# Non-ideal hydrogen and the linear growth law of a diffusion-fed platelet

## Statement

A hydrogen platelet is modelled as an isolated penny-shaped crack of radius $a$ that holds $N$ molecules of H₂ at pressure $p$ and uniform temperature $T$. Boltzmann's constant is $k$. The premises are:

1. The solid is infinite, isotropic, linearly elastic and free of remote stress. Its plane-strain modulus is $E'=E/(1-\nu^2)$, with Young's modulus $E$ and Poisson's ratio $\nu$.
2. The crack stays circular and at its Griffith threshold. Each of its two faces has a constant energy $\gamma$ per unit area.
3. Atomic hydrogen diffuses steadily, with constant coefficient $D$, from a number density $c$ far away to a flat disc on which its concentration is zero.
4. Every absorbed atom goes into the H₂ gas; none stays bound to the faces.
5. The gas is ideal.

Under these premises the radius grows at the constant speed

$$v_0=\frac{3kTDc}{4\pi\gamma}. \tag{1}$$

**Without premise 5.** Let the gas in the crack volume $V$ have the compressibility factor $Z(p)=pV/(NkT)$. The speed $v=da/dt$ is then

$$\frac{v}{v_0}=\frac{Z}{1+\dfrac14\dfrac{d\ln Z}{d\ln p}},\qquad p=\sqrt{\frac{\pi\gamma E'}{2a}}, \tag{2}$$

provided the denominator is positive.

**First correction.** For a gas with a positive second virial coefficient $B$ per molecule,

$$\frac{v}{v_0}=1+\frac34x+O(x^2),\qquad x=\frac{Bp}{kT}=\sqrt{\frac{a_B}{a}},\qquad a_B=\frac{\pi\gamma E'B^2}{2(kT)^2}. \tag{3}$$

The platelet grows faster than the linear law predicts, by a fraction that decays as $a^{-1/2}$. The stiffness of the solid, absent from (1), enters through the length $a_B$.

**Size.** For the model of a silicon–germanium alloy at 400 °C specified below, with its assumed values of $\gamma$ and $B$, the length $a_B$ is 1.86 μm. The first correction equals the leading term at a radius of 1.05 μm.

## Proof

### The threshold does not depend on the gas law

Sneddon's solution for a uniformly pressurised penny-shaped crack gives the full opening at distance $r$ from the axis as $w=(8p/\pi E')\sqrt{a^2-r^2}$. The volume and the stored elastic energy are therefore

$$V=\int_0^a 2\pi r\,w\,dr=\frac{16pa^3}{3E'},\qquad U=\frac12pV=\frac{3E'V^2}{32a^3}.$$

The Helmholtz free energy of solid and gas is

$$\mathcal F=U(a,V)+2\pi\gamma a^2+\mathcal F_{\rm gas}(N,V,T).$$

Stationarity with respect to $V$ makes the gas pressure equal to the pressure that holds the crack open. Stationarity with respect to $a$ at fixed $V$ and $N$ is the Griffith condition. The gas term does not contain $a$, so this condition reads $-3U/a+4\pi\gamma a=0$ for any equation of state. With $U=pV/2$ and the expression for $V$ it gives

$$pV=\frac{8\pi}{3}\gamma a^2,\qquad p=\sqrt{\frac{\pi\gamma E'}{2a}}. \tag{4}$$

### The supply does not depend on the gas law

Weber's solution of Laplace's equation for an absorbing disc gives the flux density $j=2Dc/(\pi\sqrt{a^2-r^2})$ on each face. The two faces together collect

$$2\int_0^a 2\pi r\,j\,dr=8Dca$$

atoms per unit time. Premise 3 fixes the concentration on the disc at zero whatever the pressure inside. Two atoms make one molecule, so

$$\frac{dN}{dt}=4Dca. \tag{5}$$

### Where ideality enters

The gas law is needed at one step, the conversion of the product $pV$ in (4) into a number of molecules:

$$N=\frac{pV}{ZkT}=\frac{8\pi\gamma a^2}{3kT\,Z(p)}. \tag{6}$$

For $Z=1$ the derivative $dN/da=16\pi\gamma a/(3kT)$ is proportional to $a$, as is the supply (5). The radius cancels in $v=(dN/dt)/(dN/da)$, which proves (1).

For general $Z$, the threshold pressure obeys $d\ln p/d\ln a=-1/2$, and differentiation of (6) gives

$$\frac{dN}{da}=\frac{16\pi\gamma a}{3kT\,Z}\left(1+\frac14\frac{d\ln Z}{d\ln p}\right).$$

Where the bracket is positive, the threshold content rises with the radius and the crack advances as gas arrives. Dividing (5) by this derivative proves (2).

### Expansion in the pressure

Write the virial series in powers of the pressure as $Z=1+x+\kappa x^2+O(x^3)$, where $x=Bp/kT$ and $\kappa$ is a dimensionless coefficient. Equation (2) becomes

$$\frac{v}{v_0}=\frac{Z^2}{Z+\tfrac14x\,dZ/dx}=1+\frac34x+\left(\frac1{16}+\frac{\kappa}{2}\right)x^2+O(x^3).$$

Inserting the threshold pressure into $x$ gives $x=\sqrt{a_B/a}$ and proves (3).

The coefficient $3/4$ has two parts. The numerator of (2) contributes $+x$, because fewer molecules sustain the required $pV$. The denominator contributes $-x/4$, because the pressure falls during growth, $Z$ falls with it, and extra molecules must be supplied to make up the loss.

## Closed form for a covolume gas

To reach radii at which $x$ is not small, assume the equation of state $p(V-NB)=NkT$, in which each molecule excludes a fixed volume $B$. Then $Z=1+x$ at every pressure, and (2) gives

$$\frac{v}{v_0}=\frac{(1+x)^2}{1+\tfrac54x}=1+\frac34x+\frac{x^2}{16+20x}. \tag{7}$$

The last term divided by the first correction $3x/4$ is $x/(12+15x)$, which is less than $1/15$ for every positive $x$. For this gas the first correction thus accounts for more than $15/16$ of the excess speed at any radius.

Put $s=1/x=\sqrt{a/a_B}$, so that $da=2a_Bs\,ds$. Equation (7) separates into

$$v_0\,dt=a_B\,\frac{2s^2\left(s+\tfrac54\right)}{(1+s)^2}\,ds.$$

The time to grow from $a_i$ to $a_f$, with corresponding values $s_i$ and $s_f$, is

$$t=\frac{a_B}{v_0}\left[\Phi(s_f)-\Phi(s_i)\right],\qquad \Phi(s)=s^2-\frac32s+\ln(1+s)+\frac{s}{2(1+s)}. \tag{8}$$

For $a\gg a_B$ the term $s^2$ reproduces the linear law, and the term linear in $s$ is the integrated first correction. For $a\ll a_B$ the function tends to $\Phi=5s^3/6$, so that

$$a_f^{3/2}-a_i^{3/2}\simeq\frac65\sqrt{a_B}\;v_0t.$$

The length $a_B$ therefore marks the crossover from growth with $a^{3/2}$ linear in time to growth with $a$ linear in time.

## Size of the correction in silicon–germanium

Take Si$_{1-y}$Ge$_y$ with $y=0.3$ at 400 °C, that is $T$ = 673.15 K. The elastic constants of the two elements are compiled values:

| Solid | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) | Source |
|---|---|---|---|---|
| Si | 165.64 | 63.94 | 79.51 | Oses 2018 |
| Ge | 129 | 48 | 67 | Råsander 2015 |

The model assumes that these constants hold at the temperature of the anneal and interpolate linearly in $y$. It replaces the cubic crystal by the isotropic solid with the Voigt-averaged bulk and shear moduli

$$K=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad E'=4\mu\,\frac{K+\mu/3}{K+4\mu/3}.$$

This gives $E'$ = 164 GPa.

Four further parameters are assumed: $\gamma$ = 1 J/m², $B$ = 25 Å³, $D$ = 10⁻⁷ cm²/s and $c$ = 10¹⁷ cm⁻³. The results below are those of this model. The ratio $v/v_0$ is independent of $D$ and $c$, which set the time scale.

The ideal-gas speed is $v_0$ = 2.22 nm/s. The parameter $x$ reaches unity at the pressure $kT/B$ = 0.372 GPa, which is the threshold pressure at $a_B$ = 1.86 μm.

| $a$ (nm) | $p$ (GPa) | $x$ | First correction $3x/4$ | $v/v_0$ from (7) |
|---|---|---|---|---|
| 10 | 5.08 | 13.7 | 10.2 | 11.9 |
| 100 | 1.61 | 4.32 | 3.24 | 4.42 |
| 1000 | 0.508 | 1.37 | 1.02 | 2.07 |
| 10000 | 0.161 | 0.432 | 0.324 | 1.33 |
| 100000 | 0.0508 | 0.137 | 0.102 | 1.10 |

In the first three rows $x>1$, so the speeds there rest on the covolume equation of state and not on the expansion (3).

Equation (7) and its first-order form $1+3x/4$ are plotted against the radius for the model alloy with $y=0.3$ at 400 °C, $\gamma$ = 1 J/m² and $B$ = 25 Å³. The two curves stay close even where $x>1$, because for this gas the first correction accounts for most of the excess speed at any radius. The speed falls from 11.9 times $v_0$ at 10 nm and, beyond $a_B$ = 1.86 μm, approaches the ideal-gas value only slowly, with an excess that decays as $a^{-1/2}$.

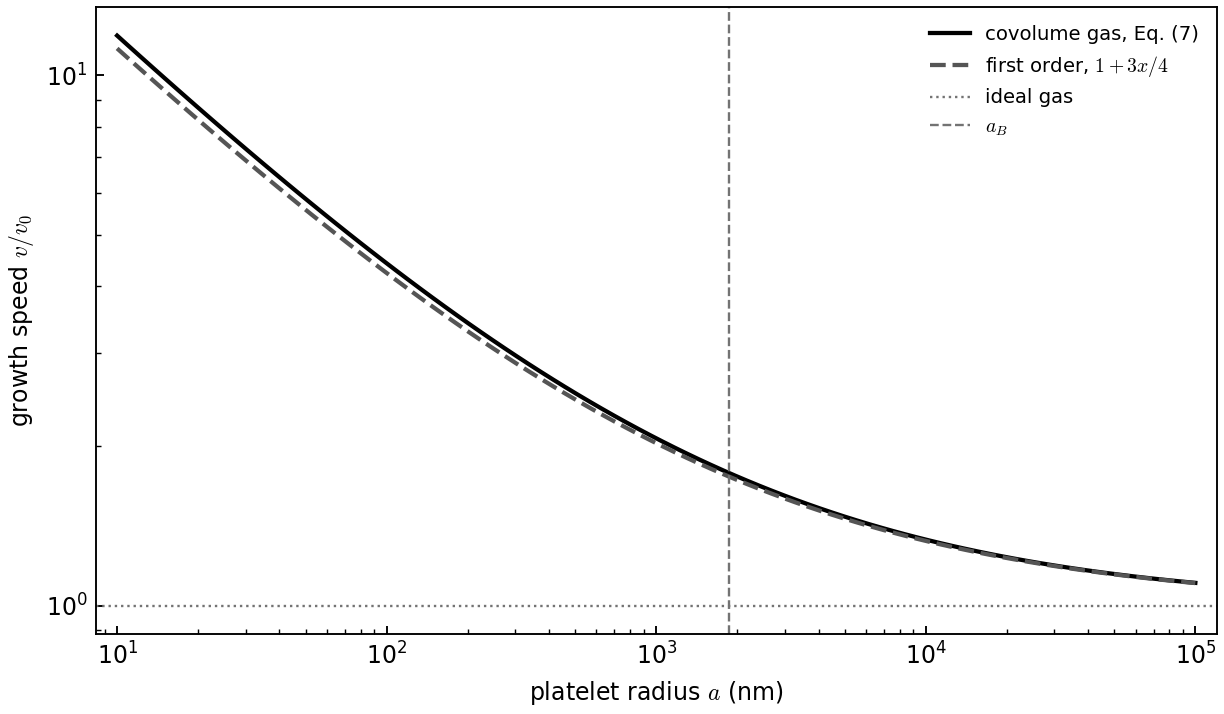

By (3), the first correction falls to a chosen value $\varepsilon$ at the radius

$$a=\frac{9a_B}{16\varepsilon^2}.$$

This is 1.05 μm for $\varepsilon=1$ and 105 μm for $\varepsilon$ = 0.1. At fixed radius the correction scales as $B\sqrt{\gamma E'}/T$. Going from pure silicon ($y=0$) to pure germanium ($y=1$), with $\gamma$, $B$ and $T$ unchanged, multiplies it by 0.90.

Growth from 10 nm to 1000 nm takes 446 s according to the linear law and 167 s according to (8). Over this range the ideal-gas premise overestimates the growth time of the model platelet by a factor of 2.68.